Maximum quality factor of a gyrator-C active inductor

Beside the circuit: what is assumed.

The circuit has two nodes. The port node has voltage V and takes in a current I from outside. The inner node has voltage V₁ and is tied to the reference by a capacitance C in parallel with a conductance g₁. The port node is tied to the reference by a net conductance g₂. A transconductor gₘ₁ senses V and pushes the current gₘ₁V into the inner node. A second transconductor gₘ₂ senses V₁ and draws the current gₘ₂V₁ out of the port node. We write G² = gₘ₁gₘ₂.

The premises are these:

(a) The signals are small, so that all elements are linear.
(b) The parameters gₘ₁, gₘ₂, g₁, g₂ and C do not depend on frequency.
(c) All five are positive.
(d) No capacitance lies across the port.

Later comments relax (c) for g₂ and lift (d). Signals vary as exp(jωt) with j² = −1 and ω > 0, and amplitudes are peak values. The complex frequency is s, equal to jω in the steady state. The abbreviation x = ωC stands for the susceptance of the capacitor.

Beside the node equations: where the sign enters.

Kirchhoff's current law at the inner node and at the port gives

(g₁ + sC)V₁ = gₘ₁V,
I = g₂V + gₘ₂V₁.

Solving the first equation for V₁ and inserting it in the second gives the port admittance

Y = I/V = g₂ + G²/(g₁ + sC).   (1)

The plus sign before G² comes from one transconductor pushing current while the other draws it, so that the loop inverts once. The two transconductances enter Y through their product and need not be equal.

Beside the word "inductor": the equivalent network.

The second term of (1) is the admittance of a branch whose impedance is (g₁ + sC)/G² = Rₛ + sL, with

L = C/G²,   Rₛ = g₁/G².   (2)

The port therefore behaves as an inductance L in series with a resistance Rₛ, the whole branch being shunted by g₂. The gyrator has turned the parallel loss at the capacitor into a series loss of the inductor, while the loss at the port has stayed in parallel.

Beside the definition: which Q is meant.

With Z = 1/Y, the quality factor of the one-port is defined as

Q = Im Z / Re Z = −Im Y / Re Y.   (3)

The two forms agree because Z is the complex conjugate of Y divided by |Y|². For positive Re Y, a positive Q means that the port is inductive.

To evaluate (3), put s = jω in (1) and multiply the numerator and denominator of the fraction by g₁ − jx:

Re Y = g₂ + G²g₁/(g₁² + x²),
Im Y = −G²x/(g₁² + x²).   (4)

The common denominator cancels in the ratio, which leaves

Q = G²x/(g₂x² + B),   B = g₁(G² + g₁g₂).   (5)

This Q also has an energy meaning in the equivalent network. If the branch current has amplitude J, the peak energy in L is L|J|²/2 and the mean dissipated power is (Rₛ|J|² + g₂|V|²)/2. Since |V|² = (Rₛ² + ω²L²)|J|², the product of ω and the peak energy, divided by the mean power, is

Q = ωL/[Rₛ + g₂(Rₛ² + ω²L²)].   (6)

Inserting (2) and multiplying above and below by G⁴ turns (6) into (5).

Beside the maximum: why it exists and why there is one.

By (5), 1/Q = B/(G²x) + g₂x/G². Under premise (c) the first term falls with frequency and the second rises. Completing the square gives

1/Q = 2√(g₂B)/G² + (x√g₂ − √B)²/(G²x).

The first term on the right does not depend on x. The second is zero at x = √(B/g₂) and positive at every other x > 0. Hence Q has a single, global maximum, reached at the frequency ωpk given by

ωpk C = √[g₁(G² + g₁g₂)/g₂],   (7)

and its value is

Qmax = G²/(2√[g₁g₂(G² + g₁g₂)]).   (8)

Equations (7) and (8) hold under premises (a) to (d). At the peak the falling and the rising term of 1/Q are equal. The capacitance is absent from (8): changing C moves the peak along the frequency axis and leaves its height unchanged.

Beside the result: four conductances, one parameter.

At zero frequency, with the port open, the first transconductor has a voltage gain of magnitude gₘ₁/g₁ and the second one of magnitude gₘ₂/g₂. The magnitude of the loop gain is thus

A = G²/(g₁g₂).

Putting G² = A g₁g₂ in (7) and (8) gives

Qmax = A/(2√(1 + A)),   ωpk = (g₁/C)√(1 + A).   (9)

The logarithmic derivative of the peak value is

d ln Qmax / d ln A = 1 − A/[2(1 + A)] = (A + 2)/[2(A + 1)].   (10)

It is positive, so Qmax rises with A. The height of the peak is symmetric in g₁ and g₂, but its position is not: by (7), lowering g₁ moves the peak down in frequency, and lowering g₂ moves it up.

Beside the square root: where the extra g₁g₂ comes from.

The reciprocal of (6) has three terms:

1/Q = Rₛ/(ωL) + g₂ωL + g₂Rₛ²/(ωL).

The first is the series loss taken alone, and the second is the parallel loss across an ideal inductance. The third is there because g₂ sees the whole branch voltage, including the drop across Rₛ. Since g₂Rₛ = 1/A, the first two terms by themselves would give a peak of √A/2. The third multiplies the first by 1 + 1/A, and so

Qmax = (√A/2)/√(1 + 1/A).

The function 1/√(1 + t) is convex and lies above its tangent 1 − t/2 at t = 0. Therefore Qmax lies below √A/2, by a fraction smaller than half of 1/A.

Beside the frequency: a second route, and the width of the peak.

Inverting (1) gives

Z = (g₁ + sC)/(G² + g₁g₂ + sCg₂).   (11)

This impedance has a zero at s = −ω₁ and a pole at s = −ω₂, where ω₁ = g₁/C and ω₂ = (1 + A)ω₁. Comparison with (9) shows that ωpk = √(ω₁ω₂). The phase of Z is arctan(ω/ω₁) − arctan(ω/ω₂), and by (3) its tangent is Q. At ωpk the two arguments are √(1 + A) and its reciprocal. The subtraction formula for the tangent then gives [√(1 + A) − 1/√(1 + A)]/2, which is the Qmax of (9).

For the shape of the peak, put u = ω/ωpk, so that x = u√(B/g₂). Equation (5) becomes

Q = Qmax · 2u/(1 + u²).   (12)

Setting Q = Qmax/2 gives u² − 4u + 1 = 0. Thus Q stays at or above half its peak from u = 2 − √3 to u = 2 + √3, whatever the value of A.

Beside the cross-coupled pair: the sign and the factor 1/2.

Now let the circuit be balanced, with its common mode held fixed. The voltage V is the difference between two port terminals at +V/2 and −V/2, and all the parameters above are differential-mode values. Add two identical transistors with their sources at signal ground and their drains on the two terminals, each gate being tied to the drain of the other. Each is modelled by a transconductance gₘ₃ and an output conductance gds, both independent of frequency, with gₘ₃ > gds.

The transistor whose drain is at +V/2 has its gate at −V/2, so its drain takes in the current

gₘ₃(−V/2) + gds(V/2) = −gₙV,   gₙ = (gₘ₃ − gds)/2.

The other drain takes in the opposite current. The pair is therefore a conductance −gₙ across the port, and the factor 1/2 arises because each gate sees half of V. If g₀ is the port conductance without the pair, then

g₂ = g₀ − gₙ = (1 − η)g₀,   η = gₙ/g₀.

Premise (c) requires the cancelled fraction η to be less than 1. With A₀ = G²/(g₁g₀), the loop gain is A = A₀/(1 − η), and (9) gives

Qmax = A₀/(2√[(1 − η)(1 − η + A₀)]).   (13)

By (2), the pair leaves L and Rₛ unchanged.

Beside the enhancement: what comes with it.

First, the higher peak lies at a higher frequency, because both expressions in (9) rise with A. At a fixed frequency, (5) can be rearranged as

1/Q = g₁/x + g₂(g₁² + x²)/(G²x),

so Q < ωC/g₁ for every positive g₂. At the peak frequency of the circuit without the pair, this ceiling is √(1 + A₀), which is 2(1 + 1/A₀) times the original peak value. A larger improvement with g₂ > 0 at the same C and g₁ requires a higher operating frequency.

Second, the peak becomes sensitive to the pair. At fixed g₀ we have d ln A / d ln gₙ = η/(1 − η). Multiplying by (10) gives the sensitivity

S = d ln Qmax / d ln gₙ = [η/(1 − η)] · (A + 2)/[2(A + 1)],   (14)

which grows without bound as η approaches 1.

Third, the maximum is lost at full cancellation. For g₂ = 0, equation (5) reads Q = ωC/g₁, which rises at all frequencies. For g₂ < 0 with G² + g₁g₂ > 0, the pole of (11) lies at s = (G² + g₁g₂)/(|g₂|C) > 0, and the open port is unstable. For g₂ > 0 the pole is in the left half-plane, so partial cancellation keeps the differential mode stable.

Beside premise (d): a capacitance at the port.

A capacitance Cₚ across the port, which may include that of the pair, adds jωCₚ to (1). In (4) the real part is unchanged, and the imaginary part gains the term xCₚ/C. The quality factor becomes

Q′ = Q · [1 − (Cₚ/C)(g₁² + x²)/G²],   (15)

with Q still given by (5). Inserting (7) shows that at ωpk the bracket equals 1 − δ, where

δ = (Cₚ/C)[g₁/g₂ + 2(g₁/G)²].   (16)

The largest value of Q′ is at least its value at ωpk, and Q′ < Q at every frequency. Hence

(1 − δ)Qmax ≤ max Q′ < Qmax.   (17)

Equation (8) is thus an upper bound when Cₚ is present, and the true peak falls short of it by a fraction of at most δ. Cancellation lowers g₂ and so raises δ. The port remains inductive at ωpk as long as δ < 1.

Beside the numbers: one model circuit.

All the following inputs are assumed parameters of a model circuit, and the results are the model's. Take gₘ₁ = 8 mS, gₘ₂ = 5 mS, C = 1 pF, g₁ = 0.2 mS and g₀ = 1 mS. For the pair take gₘ₃ = 1.7 mS and gds = 0.1 mS. Equation (2) gives L = 25 nH and Rₛ = 5 Ω.

Without the pair, the loop gain is A₀ = 200. Equations (7) and (8) give Qmax = 7.05 at the frequency ωpk/2π = 0.451 GHz.

The pair supplies gₙ = 0.800 mS. It cancels the fraction η = 0.80 of g₀ and leaves g₂ = 0.200 mS. The loop gain rises to A = 1000, and the peak becomes Qmax = 15.8 at 1.01 GHz, higher by a factor of 2.24. By (12), Q is at least half of this value from 0.270 GHz to 3.76 GHz. At the former peak frequency, Q has risen to 11.8, below its ceiling of 14.2. The sensitivity (14) is S = 2.00.

Finally, add an assumed port capacitance Cₚ = 50 fF to the circuit with the pair. Equation (16) gives δ = 0.0501, so (17) places the peak between 15.01 and 15.80. Numerical maximisation of (15) gives 15.08, at 0.922 GHz.

At which frequencies does the pair improve the quality factor? The plot shows (5) for the model circuit without and with the pair, and (15) with the pair and Cₚ = 50 fF, all at the same G, C and g₁. At low frequency the curves crowd under the ceiling ωC/g₁ and the pair gains little; higher up it lifts the peak from 7.05 at 0.451 GHz to 15.8 at 1.01 GHz, while Cₚ lowers this peak only slightly but steepens the fall beyond it.

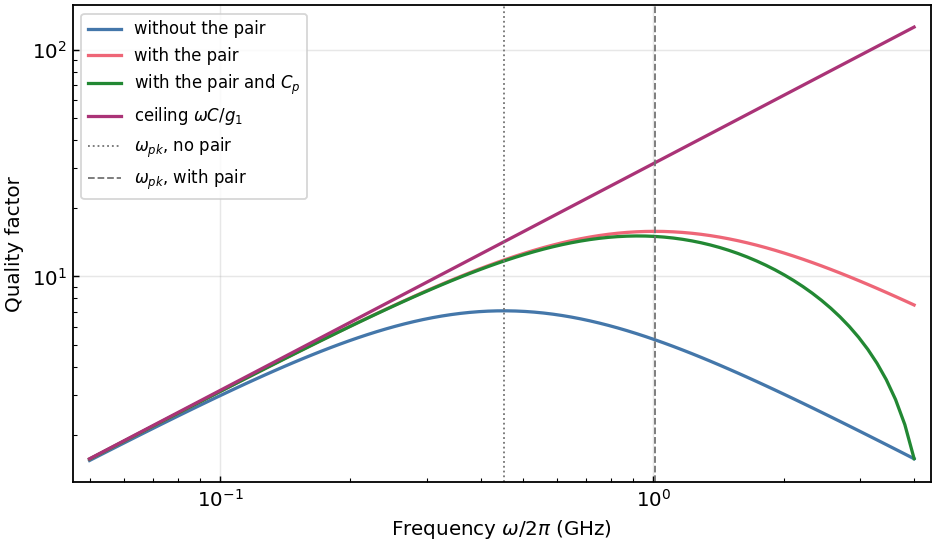

